\section*{Equivalent time at peak of a triangular spike anneal}

\section{Definitions and claim}

\paragraph{Rate law.}
A thermally activated process runs at the rate
\begin{equation}
\Gamma(T)=\Gamma_0\exp\!\left(-\frac{E}{kT}\right).
\label{eq:rate}
\end{equation}
Here $T$ is the absolute temperature, $k$ is Boltzmann's constant, and $\Gamma_0>0$ and $E>0$ are constants. The rate follows the instantaneous temperature. The temperature is uniform over the region considered.

\paragraph{Spike.}
The wafer is heated from $T_0>0$ to the peak $T_p>T_0$ and cooled back to $T_0$, with no dwell at the peak. Put $t=0$ at the peak:
\begin{equation}
T(t)=
\begin{cases}
T_p+R_{\mathrm{up}}\,t, & -(T_p-T_0)/R_{\mathrm{up}}\le t\le 0,\\
T_p-R_{\mathrm{down}}\,t, & 0\le t\le (T_p-T_0)/R_{\mathrm{down}}.
\end{cases}
\label{eq:spike}
\end{equation}
Both ramp rates are positive constants. Times outside this interval are not counted.

\paragraph{Budget.}
The budget $B$ is the rate integrated over the spike. The equivalent time $t_{\mathrm{eq}}$ is the length of a hold at $T_p$ with the same budget:
\begin{equation}
B=\int\Gamma\bigl(T(t)\bigr)\,dt,
\qquad
t_{\mathrm{eq}}=\frac{B}{\Gamma(T_p)}.
\label{eq:budget}
\end{equation}

\paragraph{Meaning for diffusion.}
Let $\Gamma$ be a diffusivity $D$, independent of the concentration $C$ and of the depth $z$. Take boundaries with zero flux or fixed concentration, or an unbounded medium. Use the budget $b$ accumulated up to time $t$ as the clock, $db=D\,dt$. Then
\begin{equation}
\frac{\partial C}{\partial t}=D\bigl(T(t)\bigr)\frac{\partial^2C}{\partial z^2}
\quad\Longrightarrow\quad
\frac{\partial C}{\partial b}=\frac{\partial^2C}{\partial z^2}.
\label{eq:clock}
\end{equation}
The temperature history has dropped out. Spike and hold therefore turn the same initial profile into the same final profile. In an unbounded medium $C\propto\sigma^{-1}\exp(-z^2/2\sigma^2)$ solves \eqref{eq:clock} if $\sigma^2=\sigma_0^2+2b$, so the spike adds $2B$ to the variance of a Gaussian profile.

\paragraph{Abbreviations.}
\begin{equation}
S=\frac{1}{R_{\mathrm{up}}}+\frac{1}{R_{\mathrm{down}}},
\qquad
\epsilon=\frac{kT_p}{E},
\qquad
\theta=\frac{kT_p^2}{E}=\epsilon T_p .
\label{eq:abbrev}
\end{equation}
$S$ is the time spent per unit temperature interval, both flanks together. $\epsilon$ is a pure number and $\theta$ is a temperature interval. The starting temperature will enter the bounds through
\begin{equation}
\delta=\left(\frac{T_0}{T_p}\right)^{2}\frac{\Gamma(T_0)}{\Gamma(T_p)}
=\left(\frac{T_0}{T_p}\right)^{2}\exp\!\left[-\frac{1}{\epsilon}\left(\frac{T_p}{T_0}-1\right)\right].
\label{eq:delta}
\end{equation}
At fixed $T_0/T_p<1$, $\delta$ vanishes faster than any power of $\epsilon$ as $\epsilon\to0$.

\paragraph{Claim.}
To leading order in $\epsilon$, at fixed $T_0/T_p$,
\begin{equation}
t_{\mathrm{eq}}\simeq t_0\equiv S\theta
=\frac{kT_p^2}{E}\left(\frac{1}{R_{\mathrm{up}}}+\frac{1}{R_{\mathrm{down}}}\right).
\label{eq:claim}
\end{equation}
Write $t_{\mathrm{eq}}=t_0F$. Each route below proves $F=1-2\epsilon+O(\epsilon^2)$ and bounds $F$ from both sides.

\section{Route 1: the budget as a Laplace integral}

Method: transform the integral for one given spike until the exponential is the weight, then expand the factor that multiplies it.

\paragraph{Step 1: from time to temperature.}
On the rising flank $dt=dT/R_{\mathrm{up}}$. On the falling flank $dt=-dT/R_{\mathrm{down}}$, with the limits reversed. Both flanks give the same temperature integral, so
\begin{equation}
t_{\mathrm{eq}}=S\int_{T_0}^{T_p}\exp\!\left[-\frac{E}{k}\left(\frac1T-\frac1{T_p}\right)\right]dT .
\label{eq:Tint}
\end{equation}
The two flanks contribute in the ratio $1/R_{\mathrm{up}}$ to $1/R_{\mathrm{down}}$, whatever the values of $E$ and $T_0$.

\paragraph{Step 2: the exponent as variable.}
Set
\begin{equation}
v=\frac{E}{k}\left(\frac1T-\frac1{T_p}\right),
\qquad
T=\frac{T_p}{1+\epsilon v},
\qquad
dT=-\frac{\theta\,dv}{(1+\epsilon v)^2}.
\label{eq:subst}
\end{equation}
The peak maps to $v=0$ and the start to $v_0=(T_p/T_0-1)/\epsilon$. The Jacobian supplies the factor $\theta$, and \eqref{eq:Tint} becomes $t_{\mathrm{eq}}=S\theta F$ with
\begin{equation}
F=\int_0^{v_0}\frac{e^{-v}}{(1+\epsilon v)^2}\,dv .
\label{eq:laplace}
\end{equation}
The integrand is less than $e^{-v}$ for $v>0$. Hence $F<1$: the time $t_0$ overestimates $t_{\mathrm{eq}}$.

\paragraph{Step 3: the cold end.}
Let $F_\infty$ be the integral \eqref{eq:laplace} extended to infinity. On the added range the factor $(1+\epsilon v)^{-2}$ is at most $(1+\epsilon v_0)^{-2}=(T_0/T_p)^2$. Therefore
\begin{equation}
0<F_\infty-F<\left(\frac{T_0}{T_p}\right)^2e^{-v_0}=\delta .
\label{eq:tail}
\end{equation}

\paragraph{Step 4: expansion with remainder.}
For $y>0$ and $N\ge1$, Taylor's theorem with the Lagrange remainder gives
\begin{equation}
\frac{1}{(1+y)^2}=\sum_{n=0}^{N-1}(-1)^n(n+1)\,y^n
+\frac{(-1)^N(N+1)\,y^N}{(1+\xi)^{N+2}},
\qquad 0<\xi<y .
\label{eq:taylor}
\end{equation}
The remainder has the sign of the first omitted term and a smaller magnitude. Put $y=\epsilon v$, multiply by $e^{-v}$ and integrate with $\int_0^\infty v^ne^{-v}\,dv=n!$. The result is
\begin{equation}
F_\infty=\sum_{n=0}^{N-1}(-1)^n(n+1)!\,\epsilon^n+\rho_N,
\qquad
0<(-1)^N\rho_N<(N+1)!\,\epsilon^N .
\label{eq:series}
\end{equation}
The series begins $1-2\epsilon+6\epsilon^2-24\epsilon^3$. Successive terms have the magnitude ratio $(n+2)\epsilon$, which grows without bound, so the infinite series diverges. The remainder bound makes it an asymptotic series: each truncation is correct to its order as $\epsilon\to0$.

\paragraph{Step 5: result.}
Take $N=2$ and combine with \eqref{eq:tail}:
\begin{equation}
1-2\epsilon-\delta<F<1-2\epsilon+6\epsilon^2 .
\label{eq:bound1}
\end{equation}
Since $\delta$ vanishes faster than $\epsilon^2$, it follows that $F=1-2\epsilon+O(\epsilon^2)$. This proves \eqref{eq:claim}.

\paragraph{Closed form.}
Define the exponential integral $\mathrm{E}_2(x)=\int_1^\infty u^{-2}e^{-xu}\,du$. The substitution $u=T_1/T$ gives $\int_0^{T_1}e^{-E/kT}\,dT=T_1\,\mathrm{E}_2(E/kT_1)$ for any $T_1>0$. Apply this at both limits of \eqref{eq:Tint} and divide by $t_0$:
\begin{equation}
F=\frac{e^{1/\epsilon}}{\epsilon}
\left[\mathrm{E}_2\!\left(\frac{E}{kT_p}\right)-\frac{T_0}{T_p}\,\mathrm{E}_2\!\left(\frac{E}{kT_0}\right)\right].
\label{eq:closed}
\end{equation}

\section{Route 2: a differential equation in the peak temperature}

Method: compare spikes of different heights, obtain a differential equation for the equivalent time, and trap its solution between two known functions. No integral is evaluated and no result of Route 1 is used.

\paragraph{Step 1: raise the peak.}
Keep $T_0$ and both ramp rates fixed. Let the peak $P$ vary from $T_0$ to $T_p$, and call the budget $B(P)$. Cut the spike of peak $P+h$, with $h>0$, at the level $P$. The two pieces below the cut are the flanks of the spike of peak $P$, shifted in time. A shift leaves their budget unchanged. The cap above the cut lasts $Sh$, and the rate in it lies between $\Gamma(P)$ and $\Gamma(P+h)$. Thus
\begin{equation}
Sh\,\Gamma(P)\le B(P+h)-B(P)\le Sh\,\Gamma(P+h).
\label{eq:cap}
\end{equation}
Divide by $h$ and let $h\to0$. Since $\Gamma$ is continuous, and a spike of zero height has zero duration,
\begin{equation}
\frac{dB}{dP}=S\,\Gamma(P),\qquad B(T_0)=0 .
\label{eq:growth}
\end{equation}

\paragraph{Step 2: divide out the peak rate.}
Write $B(P)=S\,\Gamma(P)\,g(P)$. The function $g$ is a temperature interval, with $t_{\mathrm{eq}}=S\,g(T_p)$ and $F=g(T_p)/\theta$. A prime denotes the derivative of a function with respect to its argument. Define
\begin{equation}
\Theta(P)=\frac{\Gamma(P)}{\Gamma'(P)}=\frac{kP^2}{E},
\qquad
q=\frac{kP}{E},
\label{eq:Theta}
\end{equation}
so that $\Theta=\theta$ and $q=\epsilon$ at $P=T_p$. The product rule turns \eqref{eq:growth} into
\begin{equation}
\mathcal{L}g\equiv g'+\frac{g}{\Theta}=1,\qquad g(T_0)=0 .
\label{eq:ode}
\end{equation}
The source term is the time added by the cap. The term $g/\Theta$ is the loss of equivalent time when the earlier budget is measured against a higher peak rate. The operator $\mathcal{L}$ is linear, and $\mathcal{L}(1/\Gamma)=0$.

\paragraph{Step 3: balance.}
Source and loss balance at $g=\Theta$, which is the claim \eqref{eq:claim}. To find the correction, insert a trial function $\Theta f(q)$. With $\Theta'=2q$ and $\Theta\,dq/dP=q^2$,
\begin{equation}
\mathcal{L}\bigl[\Theta f(q)\bigr]=(1+2q)\,f(q)+q^2f'(q).
\label{eq:trial}
\end{equation}
Set this equal to $1$ for a formal series $f=\sum_n a_nq^n$ and compare powers of $q$:
\begin{equation}
a_0=1,\qquad a_n=-(n+1)\,a_{n-1}\quad(n\ge1).
\label{eq:recursion}
\end{equation}
So $f=1-2q+6q^2-\dots$ formally. The series takes no account of the initial condition; the next two steps supply both the initial condition and the error bound.

\paragraph{Step 4: comparison lemma.}
Let $w$ be continuously differentiable on $[T_0,T_p]$, with $w(T_0)\ge0$ and $\mathcal{L}w>0$ throughout. Then $w>0$ for $T_0<P\le T_p$.

Proof. At any zero of $w$ one has $w'=\mathcal{L}w>0$. So $w$ is positive just above $T_0$, whether it starts from zero or from a positive value. At a first later zero it would arrive from above, with $w'\le0$. This contradicts $w'>0$, so no such zero exists.

\paragraph{Step 5: two barriers.}
Choose rational functions that match the formal series through first and second order respectively:
\begin{align}
f_-(q)&=\frac{1}{1+2q}=1-2q+\frac{4q^2}{1+2q},
\label{eq:fminus}\\
f_+(q)&=\frac{1+q}{1+3q}=1-2q+\frac{6q^2}{1+3q}.
\label{eq:fplus}
\end{align}
Their derivatives are $f_-'=-2/(1+2q)^2$ and $f_+'=-2/(1+3q)^2$. Equation \eqref{eq:trial} gives
\begin{equation}
\mathcal{L}[\Theta f_-]=1-\frac{2q^2}{(1+2q)^2}<1,
\qquad
\mathcal{L}[\Theta f_+]=1+\frac{6q^3}{(1+3q)^2}>1 .
\label{eq:residuals}
\end{equation}

Upper barrier. The difference $w=\Theta f_+-g$ is positive at $T_0$ and has $\mathcal{L}w>0$. By the lemma, $g<\Theta f_+$.

Lower barrier. Add a multiple of the homogeneous solution $1/\Gamma$ to meet the initial condition. With $q_0=kT_0/E$, take
\begin{equation}
w=g-\Theta f_-(q)+\Theta(T_0)\,f_-(q_0)\,\frac{\Gamma(T_0)}{\Gamma(P)} .
\label{eq:lower}
\end{equation}
Then $w(T_0)=0$ and $\mathcal{L}w=2q^2/(1+2q)^2>0$, so $w(T_p)>0$. At $P=T_p$ the last term of \eqref{eq:lower} equals $\theta f_-(q_0)\,\delta$, which is less than $\theta\delta$.

\paragraph{Step 6: result.}
Evaluate both inequalities at $P=T_p$ and divide by $\theta$:
\begin{equation}
\frac{1}{1+2\epsilon}-\delta<F<\frac{1+\epsilon}{1+3\epsilon}.
\label{eq:bound2}
\end{equation}
By \eqref{eq:fminus} and \eqref{eq:fplus}, both sides are $1-2\epsilon+O(\epsilon^2)$. This proves \eqref{eq:claim} a second time.

\paragraph{Agreement of the routes.}
The recursion \eqref{eq:recursion} has the solution $a_n=(-1)^n(n+1)!$. These are the coefficients of \eqref{eq:series}, so the routes agree to every order in $\epsilon$. The second forms in \eqref{eq:fminus} and \eqref{eq:fplus} place the interval \eqref{eq:bound2} inside the interval \eqref{eq:bound1}.

\section{Example: a boron spike anneal}

Model boron diffusion in silicon by one Arrhenius diffusivity, with an assumed energy $E=3.5\,\mathrm{eV}$ and an assumed prefactor $D_0=1\,\mathrm{cm^2/s}$. The results below belong to this model. The spike starts and ends at $600\,{}^\circ\mathrm{C}$ and peaks at $1050\,{}^\circ\mathrm{C}$, so $T_p=1323.15\,\mathrm{K}$. The ramps are $R_{\mathrm{up}}=250\,\mathrm{K/s}$ and $R_{\mathrm{down}}=80\,\mathrm{K/s}$.

The scales are $\epsilon=0.0326$, $\theta=43.1\,\mathrm{K}$, $S=0.0165\,\mathrm{s/K}$ and $\delta=5.9 \times 10^{-8}$. Equation \eqref{eq:claim} gives
\begin{equation}
t_0=\frac{\theta}{R_{\mathrm{up}}}+\frac{\theta}{R_{\mathrm{down}}}
=0.172\,\mathrm{s}+0.539\,\mathrm{s}
=0.711\,\mathrm{s}.
\label{eq:number}
\end{equation}
The bounds and the closed form compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Estimate & $F$ & $t_0F$ (s)\\
\hline
Leading order \eqref{eq:claim} & $1$ & $0.7112$\\
Route 1, upper bound \eqref{eq:bound1} & $0.9412$ & $0.6694$\\
Route 2, upper bound \eqref{eq:bound2} & $0.9406$ & $0.6690$\\
Closed form \eqref{eq:closed} & $0.9405$ & $0.6689$\\
Route 2, lower bound \eqref{eq:bound2} & $0.9388$ & $0.6677$\\
Route 1, lower bound \eqref{eq:bound1} & $0.9348$ & $0.6649$\\
\hline
\end{tabular}
\end{center}

The leading order exceeds the closed form by $6.3\,\%$.

The bounds \eqref{eq:bound2} of Route 2 enclose the closed form \eqref{eq:closed} more tightly than the bounds \eqref{eq:bound1} of Route 1, as the plot of $F$ against $\epsilon$ shows for the fixed ratio $T_0/T_p=0.660$ of this spike. All five curves approach $1-2\epsilon$ as $\epsilon\to0$ and still nearly coincide at the marked value $\epsilon=0.0326$ of the example. At larger $\epsilon$ the closed form falls further below $1$ and both intervals widen, that of Route 1 faster.

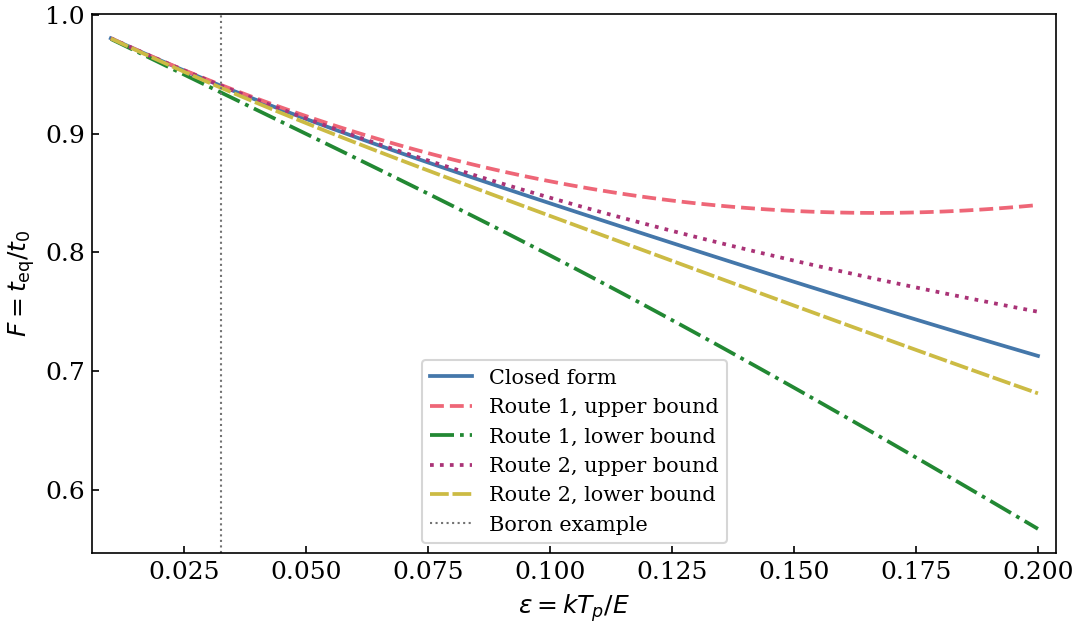

\paragraph{Where the budget is collected.}
The whole spike lasts $S(T_p-T_0)=7.42\,\mathrm{s}$. The time spent above $T_p-\theta$ is $S\theta$, which is $t_0$ itself. Equation \eqref{eq:closed}, with $T_0$ replaced by $T_p-\theta$, assigns $67\,\%$ of the budget to this window.

\paragraph{Which ramp matters.}
By \eqref{eq:Tint} the cooling flank carries the share $R_{\mathrm{up}}/(R_{\mathrm{up}}+R_{\mathrm{down}})$, here $75.8\,\%$. Doubling a ramp rate halves the contribution of its flank. Doubling $R_{\mathrm{down}}$ therefore cuts the budget by $37.9\,\%$, and doubling $R_{\mathrm{up}}$ cuts it by $12.1\,\%$.

\paragraph{Sensitivity to the peak.}
Equation \eqref{eq:growth} gives $d\ln B/dT_p=1/(\theta F)$. The budget grows by $2.5\,\%$ per kelvin of peak temperature.

\paragraph{Spreading.}
The model has $D(T_p)=4.66\,\mathrm{nm^2/s}$, so $B=D(T_p)\,t_{\mathrm{eq}}=3.12\,\mathrm{nm^2}$ with the closed-form time. In an unbounded medium a Gaussian profile of assumed initial width $\sigma_0=5\,\mathrm{nm}$ widens to $\sigma=(\sigma_0^2+2B)^{1/2}=5.59\,\mathrm{nm}$.

\section{What each route assumes}

\paragraph{Premises common to both.}
\begin{enumerate}
\item The rate is a function of the instantaneous temperature, with constant $\Gamma_0$ and $E$. The integrand of \eqref{eq:Tint} decreases with $E$ at every $T<T_p$. One spike thus has a shorter equivalent time for a process of higher energy.
\item The history is the triangle \eqref{eq:spike}. Budgets add, so a dwell at $T_p$ would add its own length to $t_{\mathrm{eq}}$.
\item Equal budgets mean equal outcomes. For diffusion this was derived in \eqref{eq:clock}, for a diffusivity independent of concentration and depth.
\item Both $\epsilon$ and $\delta$ are small. This premise enters in the last step, the replacement of $F$ by $1$, whose error obeys $0<1-F<2\epsilon+\delta$. The bounds \eqref{eq:bound1} and \eqref{eq:bound2} themselves hold for every $\epsilon>0$ and $0<T_0<T_p$.
\end{enumerate}
Small $\epsilon$ does not imply small $\delta$. The integrand of \eqref{eq:Tint} is at most $1$, so $F\le(T_p-T_0)/\theta$, and a spike much shallower than $\theta$ has $F\ll1$. Starting and ending the example at $1000\,{}^\circ\mathrm{C}$ leaves $\epsilon$ unchanged but gives $\delta=0.277$ and $F=0.679$.

\paragraph{Route 1.}
It treats a single spike. It needs each flank to be monotonic, so that temperature can replace time. It uses the Arrhenius form explicitly, to invert $v(T)$ in \eqref{eq:subst}. Constant ramp rates serve to take $S$ outside the integral.

That last premise can be relaxed. For temperature-dependent ramp rates, $S(T)$ stays inside \eqref{eq:Tint}. Suppose $|S(T)-S(T_p)|\le\Lambda\,(T_p-T)$ on $[T_0,T_p]$ for some constant $\Lambda$. By \eqref{eq:subst}, $T_p-T=\theta v/(1+\epsilon v)\le\theta v$. With $F$ the integral \eqref{eq:laplace},
\begin{equation}
\bigl|t_{\mathrm{eq}}-S(T_p)\,\theta F\bigr|
\le\Lambda\theta^2\int_0^\infty v\,e^{-v}\,dv=\Lambda\theta^2 .
\label{eq:curved}
\end{equation}
So \eqref{eq:claim} holds for curved flanks, with the one-sided ramp rates at the peak, under the added condition $\Lambda\theta\ll S(T_p)$.

\paragraph{Route 2.}
It treats a family of spikes. It needs their flanks to be independent of the peak, so that raising the peak inserts a cap and changes nothing else. It needs a differentiable rate. The rate law enters \eqref{eq:ode} through $\Theta=\Gamma/\Gamma'$, and the Arrhenius form serves to construct the barriers.

That last premise can be relaxed. Let $\Gamma$ be any positive, twice continuously differentiable rate with $\Gamma'>0$ and $|\Theta'|<\eta<1$ on $[T_0,T_p]$, for a constant $\eta$. Since $\mathcal{L}\Theta=1+\Theta'$, the functions $\Theta/(1+\eta)$ and $\Theta/(1-\eta)$ are lower and upper barriers. The argument of Step 5 gives
\begin{equation}
\frac{1}{1+\eta}-\frac{\Theta(T_0)\,\Gamma(T_0)}{\Theta(T_p)\,\Gamma(T_p)}
<\frac{t_{\mathrm{eq}}}{S\,\Theta(T_p)}<\frac{1}{1-\eta}.
\label{eq:general}
\end{equation}
When $\eta$ and the subtracted term are both small, $t_{\mathrm{eq}}\simeq S/(d\ln\Gamma/dT)$, with the derivative taken at the peak. For the Arrhenius law $d\ln\Gamma/dT=E/kT^2$, and this is \eqref{eq:claim}.